\subsection*{The model and the claim}

\textbf{Lecturer.} A drum mode $b$ of angular frequency $\Omega$ couples to a lossy cavity mode $A$ of frequency $\omega_c$ through $g_0A^\dagger A(b+b^\dagger)$; Hamiltonians are divided by $\hbar$. Two tones at $\omega_c\mp\Omega$ drive the cavity, so in the interaction picture $A=e^{-i\omega_ct}(\alpha_-e^{i\Omega t}+\alpha_+e^{-i\Omega t}+a)$ and $b\to be^{-i\Omega t}$. Take $G_\pm=g_0\alpha_\pm$ real, with $G_->G_+\ge0$, and keep the non-oscillating terms linear in the fluctuation $a$:
\begin{equation}\label{eq:H}
\begin{gathered}
H=a^\dagger(G_-b+G_+b^\dagger)+\mathrm{h.c.}=G(a^\dagger\beta+a\beta^\dagger),\\
\beta=b\cosh r+b^\dagger\sinh r,\quad \tanh r=\frac{G_+}{G_-},\quad G=\sqrt{G_-^2-G_+^2}.
\end{gathered}
\end{equation}
The Bogoliubov mode obeys $[\beta,\beta^\dagger]=1$. The cavity loses energy at rate $\kappa$ into a vacuum bath, and the drum at rate $\Gamma_m$ into a bath of occupation $n_{\rm th}$. With $\mathcal D[c]\rho=c\rho c^\dagger-\tfrac12\{c^\dagger c,\rho\}$,
\begin{equation}\label{eq:master}
\begin{gathered}
\dot\rho=-i[H,\rho]+\kappa\mathcal D[a]\rho+\mathcal L_m\rho,\\
\mathcal L_m=\Gamma_m(n_{\rm th}+1)\mathcal D[b]+\Gamma_mn_{\rm th}\mathcal D[b^\dagger].
\end{gathered}
\end{equation}
The quadratures $X=b+b^\dagger$ and $P=i(b^\dagger-b)$ have $[X,P]=2i$, variance $1$ in the vacuum and variance $N=2n_{\rm th}+1$ in the thermal state. I claim that for $\kappa\gg G$ the cavity acts as $\Gamma\mathcal D[\beta]$ and the stationary variance of $X$ is $V_0$, where
\begin{equation}\label{eq:claim}
\Gamma=\frac{4(G_-^2-G_+^2)}{\kappa},\qquad
V_0=\frac{\Gamma_m(2n_{\rm th}+1)+\Gamma e^{-2r}}{\Gamma_m+\Gamma}.
\end{equation}
Here $\kappa\gg G$ means the limit $\kappa\to\infty$ at fixed $\Gamma$, $\Gamma_m$, $n_{\rm th}$ and $r$, in which $\epsilon=G/\kappa\to0$.

\textbf{Student.} Cooling leads to a ground state. How can it push a variance below the ground-state value?

\textbf{Lecturer.} The mode being cooled is $\beta=\tfrac12(e^rX+ie^{-r}P)$. In its vacuum $e^rX$ has unit variance, so $\langle X^2\rangle=e^{-2r}$.

\subsection*{First route: eliminating the cavity from the Liouvillian}

\textbf{Student.} In your limit the cavity is empty. If I set $a=0$, the coupling disappears.

\textbf{Lecturer.} Then expand about the empty cavity. The blocks $\rho_{kl}=\langle k|\rho|l\rangle$ between cavity number states are operators on the drum, and Eq.~\eqref{eq:master} reads
\begin{equation}\label{eq:blocks}
\begin{aligned}
\dot\rho_{kl}={}&-iG\bigl(\sqrt k\,\beta\rho_{k-1,l}+\sqrt{k+1}\,\beta^\dagger\rho_{k+1,l}\bigr)\\
&+iG\bigl(\sqrt l\,\rho_{k,l-1}\beta^\dagger+\sqrt{l+1}\,\rho_{k,l+1}\beta\bigr)\\
&-\tfrac{\kappa}{2}(k+l)\rho_{kl}+\kappa\sqrt{(k+1)(l+1)}\,\rho_{k+1,l+1}+\mathcal L_m\rho_{kl}.
\end{aligned}
\end{equation}
Every block except $\rho_{00}$ decays at a rate of order $\kappa$, and raising an index costs a factor $G$. After a transient of duration of order $1/\kappa$, therefore, $\rho_{kl}=O(\epsilon^{k+l})$. The remaining time derivatives and $\mathcal L_m$ count as $\Gamma=4\kappa\epsilon^2$, so they drop out of the fast blocks at leading order:
\begin{equation}
0=-iG\beta\rho_{00}-\tfrac{\kappa}{2}\rho_{10},\qquad
0=-iG(\beta\rho_{01}-\rho_{10}\beta^\dagger)-\kappa\rho_{11}.
\end{equation}
Since $\rho_{01}=\rho_{10}^\dagger$, the solutions are
\begin{equation}\label{eq:fast}
\rho_{10}=-2i\epsilon\,\beta\rho_{00},\qquad
\rho_{11}=4\epsilon^2\beta\rho_{00}\beta^\dagger.
\end{equation}

\textbf{Student.} But $\rho_{11}$ is of second order. Why keep it beside $\rho_{10}$?

\textbf{Lecturer.} It enters the slow equation multiplied by $\kappa$, whereas $\rho_{10}$ enters multiplied by $G$:
\begin{equation}
\dot\rho_{00}=-iG(\beta^\dagger\rho_{10}-\rho_{01}\beta)+\kappa\rho_{11}+\mathcal L_m\rho_{00}.
\end{equation}
By Eq.~\eqref{eq:fast} the first term is $-(2G^2/\kappa)\{\beta^\dagger\beta,\rho_{00}\}$ and the second is $(4G^2/\kappa)\beta\rho_{00}\beta^\dagger$; their traces cancel. The reduced state of the drum, $\sigma=\sum_k\rho_{kk}=\rho_{00}+O(\epsilon^2)$, thus obeys
\begin{equation}\label{eq:reduced}
\dot\sigma=\Gamma\mathcal D[\beta]\sigma+\mathcal L_m\sigma,\qquad \Gamma=4G^2/\kappa.
\end{equation}

\textbf{Student.} One bath damps $\beta$ and the other damps $b$. Why should the variance obey a closed equation?

\textbf{Lecturer.} All three jump operators have the form $c=\tfrac12(uX+ivP)$ with real $u,v$, so $[X,c]=-v$ and $[X^2,c]=-2vX$. The adjoint dissipator $\mathcal D^\dagger[c]O=\tfrac12(c^\dagger[O,c]+[c^\dagger,O]c)$ then gives
\begin{equation}\label{eq:adjoint}
\mathcal D^\dagger[c]X=-\tfrac12uvX,\qquad
\mathcal D^\dagger[c]X^2=-v(c^\dagger X+Xc)=-uvX^2+v^2.
\end{equation}
The pair $(u,v)$ is $(e^r,e^{-r})$ for $\beta$, $(1,1)$ for $b$ and $(1,-1)$ for $b^\dagger$. Adding the three contributions with their rates, we find that $\langle X\rangle$ decays at rate $(\Gamma+\Gamma_m)/2$ and that
\begin{equation}\label{eq:moment}
\frac{d\langle X^2\rangle}{dt}=-(\Gamma_m+\Gamma)\langle X^2\rangle+\Gamma_mN+\Gamma e^{-2r}.
\end{equation}
Its fixed point is $V_0$ of Eq.~\eqref{eq:claim}.

\subsection*{Second route: Langevin equations and the noise spectrum}

\textbf{Student.} That rests on power counting. Can you get the variance without expanding in $\epsilon$?

\textbf{Lecturer.} Use the Heisenberg--Langevin equations for the same Hamiltonian and the same Markovian baths:
\begin{equation}\label{eq:langevin}
\begin{aligned}
\dot a&=-\tfrac{\kappa}{2}a-iG\beta+\sqrt\kappa\,a_{\rm in},\\
\dot b&=-\tfrac{\Gamma_m}{2}b-i(G_-a+G_+a^\dagger)+\sqrt{\Gamma_m}\,b_{\rm in}.
\end{aligned}
\end{equation}
Define $Y=i(a^\dagger-a)$, and form $X_{\rm in}$ and $Y_{\rm in}$ from the inputs in the same way as $X$ and $Y$. They are independent white noises of zero mean, with symmetrized correlators $N\delta(t-t')$ and $\delta(t-t')$ respectively. Because $G_-\pm G_+=Ge^{\pm r}$, the pair $(X,Y)$ closes:
\begin{equation}\label{eq:pair}
\begin{aligned}
\dot X&=-\tfrac{\Gamma_m}{2}X+Ge^{-r}Y+\sqrt{\Gamma_m}\,X_{\rm in},\\
\dot Y&=-\tfrac{\kappa}{2}Y-Ge^{r}X+\sqrt\kappa\,Y_{\rm in}.
\end{aligned}
\end{equation}
The pair $(P,-a-a^\dagger)$ obeys the same equations with $r\to-r$. For Fourier components proportional to $e^{-i\omega t}$, substituting the second equation into the first gives
\begin{equation}
\begin{gathered}
X(\omega)=\frac{(\kappa/2-i\omega)\sqrt{\Gamma_m}\,X_{\rm in}+Ge^{-r}\sqrt\kappa\,Y_{\rm in}}{\Delta(\omega)},\\
\Delta(\omega)=(\Gamma_m/2-i\omega)(\kappa/2-i\omega)+G^2.
\end{gathered}
\end{equation}

\textbf{Student.} The upper tone creates pairs of quanta. You have not shown that a stationary state exists.

\textbf{Lecturer.} Factor $\Delta=(\lambda_1-i\omega)(\lambda_2-i\omega)$. Free solutions go as $e^{-\lambda_{1,2}t}$, with
\begin{equation}\label{eq:roots}
\lambda_{1,2}=\frac{\kappa+\Gamma_m}{4}\mp\sqrt{\frac{(\kappa-\Gamma_m)^2}{16}-G^2}.
\end{equation}
Their sum is $p=(\kappa+\Gamma_m)/2$ and their product is $q=\kappa(\Gamma+\Gamma_m)/4$, where $\Gamma$ abbreviates $4G^2/\kappa$. Both are positive, so both roots have positive real parts. At given $G$ they do not depend on $r$, so $P$ is stable too. The stationary variance is the integral of the spectrum:
\begin{equation}\label{eq:spectrum}
V=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,
\frac{\Gamma_mN(\kappa^2/4+\omega^2)+\kappa G^2e^{-2r}}{(\omega^2+\lambda_1^2)(\omega^2+\lambda_2^2)}.
\end{equation}
Close the contour in the upper half-plane. The poles at $i\lambda_1$ and $i\lambda_2$ give
\begin{equation}
\begin{aligned}
\int\frac{d\omega}{2\pi}\frac{1}{|\Delta|^2}&=\frac{\lambda_1^{-1}-\lambda_2^{-1}}{2(\lambda_2^2-\lambda_1^2)}=\frac{1}{2pq},\\
\int\frac{d\omega}{2\pi}\frac{\omega^2}{|\Delta|^2}&=\frac{\lambda_2-\lambda_1}{2(\lambda_2^2-\lambda_1^2)}=\frac{1}{2p},
\end{aligned}
\end{equation}
and equal roots follow by continuity. With $\kappa G^2=\kappa^2\Gamma/4$,
\begin{equation}\label{eq:full}
V=\frac{\kappa^2(\Gamma_mN+\Gamma e^{-2r})}{8pq}+\frac{\Gamma_mN}{2p}
=\frac{\kappa V_0+\Gamma_mN}{\kappa+\Gamma_m}.
\end{equation}
As $\kappa\to\infty$ this tends to $V_0$.

\textbf{Student.} That reproduces one number. Where is the dissipator $\mathcal D[\beta]$?

\textbf{Lecturer.} Integrate the cavity equation in \eqref{eq:langevin}:
\begin{equation}
a(t)=\int_0^\infty ds\,e^{-\kappa s/2}\bigl[-iG\beta(t-s)+\sqrt\kappa\,a_{\rm in}(t-s)\bigr].
\end{equation}
In our limit the kernel shrinks to a spike of area $2/\kappa$, leaving $a=-2iG\beta/\kappa+2a_{\rm in}/\sqrt\kappa$. The cavity's contribution to $\dot\beta$ is $-i[\beta,H]=-iGa$, which becomes
\begin{equation}
\dot\beta\big|_{\rm cavity}=-\tfrac{\Gamma}{2}\beta+\sqrt\Gamma\,(-ia_{\rm in}).
\end{equation}
The phase $-i$ leaves vacuum noise unchanged. This is the Langevin equation of a mode damped at rate $\Gamma$ into a vacuum bath, whose Lindblad generator is $\Gamma\mathcal D[\beta]$.

\subsection*{Passing 3 dB}

\textbf{Student.} I still expect a bound. Replace the tones by a parametric drive $\tfrac{i\chi}{4}(b^2-b^{\dagger2})$ with $\chi>0$. Then $X$ decays at rate $(\Gamma_m+\chi)/2$ and $P$ at rate $(\Gamma_m-\chi)/2$, with unchanged noise. Stability demands $\chi<\Gamma_m$, so $\langle X^2\rangle=\Gamma_mN/(\Gamma_m+\chi)>1/2$. Measured as $-10\log_{10}\langle X^2\rangle$, the squeezing stays below 3.01 dB.

\textbf{Lecturer.} Your bound comes from taking damping away from $P$. The two tones add the same damping $\Gamma$ to both variances, and make the added noise unequal: $\Gamma e^{-2r}$ for $X$ and $\Gamma e^{2r}$ for $P$. Stability then puts no bound on $r$.

\textbf{Student.} But at fixed $G_-$, raising $r$ sends $\Gamma$ to zero.

\textbf{Lecturer.} So there is an optimum. With $z=\tanh r$ and $C=4G_-^2/(\kappa\Gamma_m)$, and using $e^{-2r}=(1-z)/(1+z)$,
\begin{equation}
V_0=\frac{N+C(1-z)^2}{1+C(1-z^2)}.
\end{equation}
The slope is negative at $z=0$ and positive at $z=1$. At the minimum between them, $V_0$ equals the ratio of the derivatives of numerator and denominator, $(1-z)/z$. Inserting $z=1/(1+V_{\min})$ gives $C+1=2n_{\rm th}/V_{\min}+N/V_{\min}^2$, whose positive root is
\begin{equation}\label{eq:opt}
V_{\min}=\frac{n_{\rm th}+\sqrt{n_{\rm th}^2+N(C+1)}}{C+1}.
\end{equation}
This falls monotonically to zero as $C$ grows. It is below $1$ for $C>4n_{\rm th}$ and below $1/2$ for $C>12n_{\rm th}+3$.

\subsection*{Entangling two aluminium drums}

\textbf{Student.} Two drums have two Bogoliubov modes. How do you cool both?

\textbf{Lecturer.} Use two cavity modes $a_1,a_2$ of equal $\kappa$, each coupled to both drums. Model each drum as one harmonic mode $b_j$, with $\Omega_1\ne\Omega_2$ and a common $\Gamma_m$. Drive cavity 1 at detunings $-\Omega_1$ and $+\Omega_2$, and cavity 2 at $-\Omega_2$ and $+\Omega_1$, with the same $G_\pm$ in both. The non-oscillating terms are
\begin{equation}
\begin{gathered}
H=G\sum_{j=1,2}(a_j^\dagger\beta_j+a_j\beta_j^\dagger),\\
\beta_1=b_1\cosh r+b_2^\dagger\sinh r,\qquad \beta_2=b_2\cosh r+b_1^\dagger\sinh r.
\end{gathered}
\end{equation}
Define $b_s=(b_1+b_2)/\sqrt2$ and $b_d=i(b_1-b_2)/\sqrt2$, and combine the $a_j$ and the $\beta_j$ likewise. Then $\beta_s=b_s\cosh r+b_s^\dagger\sinh r$, and the same holds for $d$. The change of modes is unitary, so $H$ becomes two copies of Eq.~\eqref{eq:H}, and elimination gives $\Gamma(\mathcal D[\beta_s]+\mathcal D[\beta_d])=\Gamma(\mathcal D[\beta_1]+\mathcal D[\beta_2])$. The squeezed quadratures are
\begin{equation}
X_s=\frac{X_1+X_2}{\sqrt2},\qquad X_d=\frac{P_2-P_1}{\sqrt2}.
\end{equation}

\textbf{Student.} At a common temperature $T$ the occupations $n_j=1/(e^{\hbar\Omega_j/k_BT}-1)$ differ, so your two copies have correlated noise.

\textbf{Lecturer.} Each copy of Eq.~\eqref{eq:pair} contains its own inputs and none from the other copy, so that correlation enters neither variance. Each drum input has strength $n_1+n_2+1$. Both variances therefore equal $V$ with $n_{\rm th}=(n_1+n_2)/2$.

For a product state, the uncertainty relation gives
\begin{equation}
\operatorname{Var}X_s+\operatorname{Var}X_d=\tfrac12\sum_j(\operatorname{Var}X_j+\operatorname{Var}P_j)\ge2.
\end{equation}
A mixture has at least the average variance of its components, so the bound holds for every separable state. Hence $V<1$ proves entanglement.

Take model drums with the assumed values $\Omega_1/2\pi=$ 10 MHz, $\Omega_2/2\pi=$ 15 MHz, $\Gamma_m/2\pi=$ 2 Hz and $T=$ 20 mK, and assume $\kappa/2\pi=$ 100 kHz and $G_-/2\pi=$ 10 kHz. Then $n_{\rm th}=$ 34.2 and $C=$ 2000. The optimum lies at $G_+/G_-=$ 0.830, where $r=$ 1.19 and $\Gamma/2\pi=$ 1.24 kHz. Equation~\eqref{eq:claim} gives $V_0=$ 0.2042 and Eq.~\eqref{eq:full} gives $V=$ 0.2056, or 6.87 dB of squeezing. The sum of variances is 0.411, below the separable bound $2$, so the model drums are entangled, with both joint quadratures squeezed beyond 3 dB.

The ratio $G_+/G_-$ runs from $0$ to $1$ in the figure, which shows $V_0$ at fixed $n_{\rm th}=$ 34.2 for the model drums, $C=$ 2000, and for $C=$ 200 and 20000. Each curve first falls as the squeezing grows, then climbs to the thermal value $N=$ 69.5 as the damping $\Gamma$ vanishes. A larger $C$ deepens the minimum and moves it toward $G_+=G_-$: all three curves dip below the vacuum value $1$, but only the two with larger $C$ pass the 3 dB line at $1/2$.

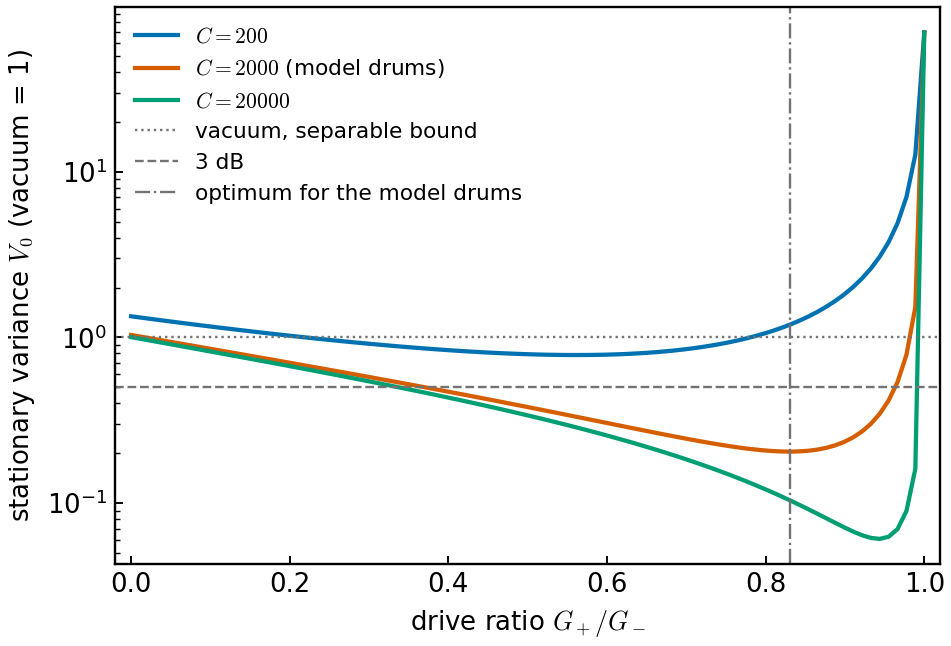

\subsection*{What each route assumes}

\textbf{Student.} The routes share a model, so their agreement cannot test it. Which premises are common?

\textbf{Lecturer.} Both take the linearized coupling, tones on the sidebands, $G_->G_+$, and independent Markovian baths with the cavity bath in vacuum. Both drop oscillating terms, on the premise that the drum frequencies, and for two drums their difference, far exceed $\kappa$ and $G_\pm$. The splitting into two copies adds equal damping rates and matched couplings.

The first route further assumes a separation of time scales: $\kappa$ far exceeds $G$ and the rates in $\mathcal L_m$, and times are long compared with $1/\kappa$. Its ordering of blocks needs a small cavity population, $\operatorname{Tr}\rho_{11}=4\epsilon^2\langle\beta^\dagger\beta\rangle\ll1$, which is 0.0038 per cavity in the stationary state of the example. The steps from Eq.~\eqref{eq:master} to Eq.~\eqref{eq:reduced} use no commutator of $\beta$.

The second route uses linear equations from the start, and stationarity. It needs no separation of time scales for Eq.~\eqref{eq:full}; the limit enters when we pass to $V_0$ and to $\mathcal D[\beta]$.

\textbf{Student.} Then is $\kappa\gg G$ needed for the variance at all?

\textbf{Lecturer.} Equation~\eqref{eq:full} gives
\begin{equation}
V-V_0=\frac{\Gamma_m(N-V_0)}{\kappa+\Gamma_m}.
\end{equation}
Since $V_0$ is a weighted mean of $N$ and $e^{-2r}\le N$, this difference lies between $0$ and $\Gamma_mN/\kappa$ at any $G$; in the example it is 0.68 percent of $V_0$. The dynamics does need the condition. In our limit $\lambda_1\to(\Gamma+\Gamma_m)/2$, the decay rate of the first route. For $4G>|\kappa-\Gamma_m|$, however, the roots \eqref{eq:roots} are complex and $\langle X\rangle$ oscillates, whereas Eq.~\eqref{eq:reduced} gives a single decaying exponential.